# Placing three soft reads in a single-level cell: which condition maximises the information?

## The setting

A single-level NAND cell stores $X=E$ (erased) or $X=P$ (programmed), each with probability $1/2$. Its threshold voltage $v$, measured from the midpoint between the two state means, has a Gaussian density $f_E$ with mean $-a$ or $f_P$ with mean $+a$. Both have standard deviation $\sigma$. The model uses the assumed values $a=$ 1 V and $\sigma=$ 0.5 V.

Three noise-free reads compare the same unchanged $v$ with references at $-d$, $0$ and $+d$. They sort the cell into bins 1 to 4, in order of rising $v$. The task is to choose $d$ so that the mutual information $I(X;B)$ between state and bin is largest.

Derivations use natural logarithms (nats). Information values are quoted in bits, which means division by $\ln 2$.

For a reference $q$ between a left bin $L$ and a right bin $R$, write

$$p(q)=\sum_x P(x)f_x(q),\qquad \pi_x=\frac{P(x)f_x(q)}{p(q)} .$$

Here $\pi_x$ is the posterior of a cell whose threshold lies exactly at $q$.

## An attempt that is wrong

**This attempt contains an error, and its answer is wrong.**

Start from

$$I=H(X)-\sum_b P(b)\,H(X|b).$$

Raising $q$ by $dq$ moves probability $p(q)\,dq$ from $R$ to $L$. Hold the posteriors $P(x|b)$ fixed, so that the entropies $H(X|b)$ are fixed too. Then

$$\frac{dI}{dq}=p(q)\,\big[H(X|R)-H(X|L)\big].$$

**Stop and predict.** Take $q=-d$, between bins 1 and 2. Which bin has the larger entropy?

The odds of $P$ against $E$ at voltage $v$ are $f_P/f_E=e^{2av/\sigma^2}$, which rise with $v$. The odds of a bin are an average of these point odds, weighted by $f_E$. Bin 1 therefore has odds below $e^{-2ad/\sigma^2}$, and bin 2 has odds between that value and 1. Hence $P(P|1)<P(P|2)<1/2$, and bin 2 has the larger entropy.

The slope is thus positive for every $d>0$, so the left reference should move up towards 0. By mirror symmetry the right one should move down towards 0.

**Wrong answer:** $d=0$. All three references coincide, and soft reads add nothing to a single hard read.

## The symptom

**Stop and predict.** Can adding two distinct references to the middle one leave the information unchanged?

Let $M$ be the result of the middle read. The bin determines $M$, so the chain rule gives

$$I(X;B)=I(X;M)+I(X;B|M).$$

The last term is positive for $d>0$, because bins 1 and 2 share the same $M$ but have different posteriors. Every $d>0$ therefore beats $d=0$: the attempt has picked the worst member of the family.

A trial spacing shows the contradiction in numbers:

| Quantity | Value |
|---|---|
| Information at $d=0$ | 0.8434 bit |
| Information at $d=$ 0.2 V | 0.8902 bit |
| Slope $dI/dd$ at the trial spacing, posteriors frozen | −0.220 bit/V |
| Slope $dI/dd$ at the trial spacing, full derivative | 0.115 bit/V |

The two slopes have opposite signs.

## The faulty line

The fault is "hold the posteriors $P(x|b)$ fixed". Moving $q$ changes what the bins contain, and hence their posteriors:

$$\frac{dP(x|L)}{dq}=\frac{p(q)}{P(L)}\big[\pi_x-P(x|L)\big],\qquad
\frac{dP(x|R)}{dq}=-\frac{p(q)}{P(R)}\big[\pi_x-P(x|R)\big].$$

The attempt never showed that the effect of these changes on $I$ cancels. In the form it used, the effect does not cancel.

## The mended derivation

Restore the omitted term. Since $\sum_x dP(x|b)/dq=0$, the entropy of each bin changes by $-\sum_x [dP(x|b)/dq]\ln P(x|b)$. Inserting the two derivatives gives

$$-\sum_{b=L,R}P(b)\frac{dH(X|b)}{dq}
=p(q)\Big[\sum_x\pi_x\ln\frac{P(x|L)}{P(x|R)}+H(X|L)-H(X|R)\Big].$$

**Stop and predict.** Add this to the slope from the attempt. What happens to the entropies?

They cancel, which leaves

$$\boxed{\frac{dI}{dq}=\sum_x P(x)f_x(q)\,\ln\frac{P(x|L)}{P(x|R)}}$$

There is a form in which the posterior variation does cancel:

$$I=H(X)+\sum_{x,b}P(x,b)\ln P(x|b).$$

Varying the posterior inside the logarithm contributes

$$\sum_{x,b}P(x,b)\,\frac{1}{P(x|b)}\frac{dP(x|b)}{dq}=\sum_b P(b)\,\frac{d}{dq}\sum_x P(x|b)=0,$$

because each posterior sums to 1. What remains is the change of the joint probabilities, $+P(x)f_x(q)$ for $L$ and $-P(x)f_x(q)$ for $R$. This gives the boxed result again. The posterior may be frozen inside this logarithm, but not in the entropy $H(X|b)$ as a whole.

At an interior maximum the slope vanishes. With $D(\pi\|\rho)=\sum_x\pi_x\ln(\pi_x/\rho_x)$, division by $p(q)$ turns the condition into

$$D\big(\pi\,\|\,P(\cdot|L)\big)=D\big(\pi\,\|\,P(\cdot|R)\big).$$

The posterior at the reference is equally far, in Kullback–Leibler divergence, from the posteriors of both neighbouring bins. The premises are densities continuous at $q$, $p(q)>0$, positive joint probabilities $P(x,b)$ in both bins, and the other references held fixed. The condition is necessary for an interior maximum.

## Solving for the three reads

At the middle reference $\pi=(1/2,1/2)$, and bins 2 and 3 have mirrored posteriors. The two divergences are equal, so this reference is balanced for every $d>0$.

With $\Phi$ the standard normal distribution function, the left reference needs the joint probabilities

$$P(E,1)=\tfrac12\Phi\!\Big(\frac{a-d}{\sigma}\Big),\qquad P(P,1)=\tfrac12\Phi\!\Big(-\frac{a+d}{\sigma}\Big),$$

$$P(E,2)=\tfrac12\Phi\!\Big(\frac a\sigma\Big)-P(E,1),\qquad P(P,2)=\tfrac12\Phi\!\Big(-\frac a\sigma\Big)-P(P,1).$$

Dividing by the bin totals gives the posteriors, and $d$ follows from

$$f_E(-d)\ln\frac{P(E|1)}{P(E|2)}+f_P(-d)\ln\frac{P(P|1)}{P(P|2)}=0.$$

**Stop and predict.** Does the wrong answer $d=0$ satisfy the balance as a limit?

As $d\to0$, the posterior of bin 2 approaches $(1/2,1/2)$, and so does $\pi$. The divergence to bin 2 goes to zero, while that to bin 1 goes to 1.21 nats. The balance fails, and the smaller divergence to the inner bin drives the reference outwards.

The numerical root is $d=$ 0.365 V. There the left reference has these neighbours:

| Place | Probability of $P$ | Divergence from $\pi$ |
|---|---|---|
| Bin 1 | 0.00351 | 0.0904 nats |
| At $q=-d$ | 0.0511 | 0 |
| Bin 2 | 0.198 | 0.0904 nats |

The right reference is balanced by symmetry. The matrix of second derivatives of $I$ with respect to all three references has three negative eigenvalues at this point, so it is a local maximum even when the references may move independently.

The spacing $d$ is varied along the horizontal axis, and the curve shows the information $I(X;B)$ of the three reads for fixed $a=$ 1 V and $\sigma=$ 0.5 V. It rises from the hard-read level, peaks at the balanced spacing $d=$ 0.365 V, and falls back towards that level when the outer references lie far out.

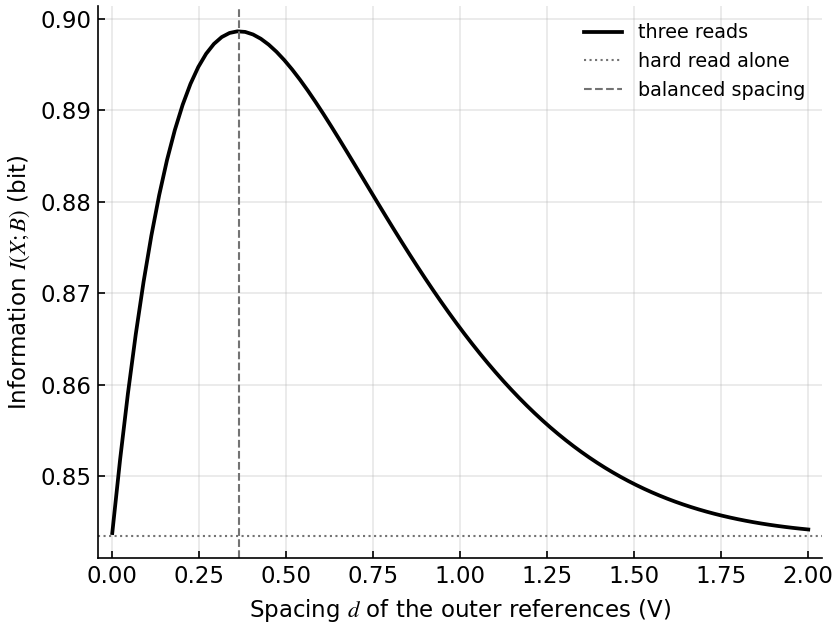

## The size of the error

| | Wrong answer | Balanced reads |
|---|---|---|
| Spacing $d$ | 0 V | 0.365 V |
| Information per cell | 0.8434 bit | 0.8986 bit |
| Remaining uncertainty $H(X\vert B)$ | 0.157 bit | 0.101 bit |

In this model the slip misplaces each outer reference by 0.365 V and loses 0.0552 bit per cell. That loss is 35.3 % of the uncertainty left by the hard read, and the two outer reads, correctly placed, remove it.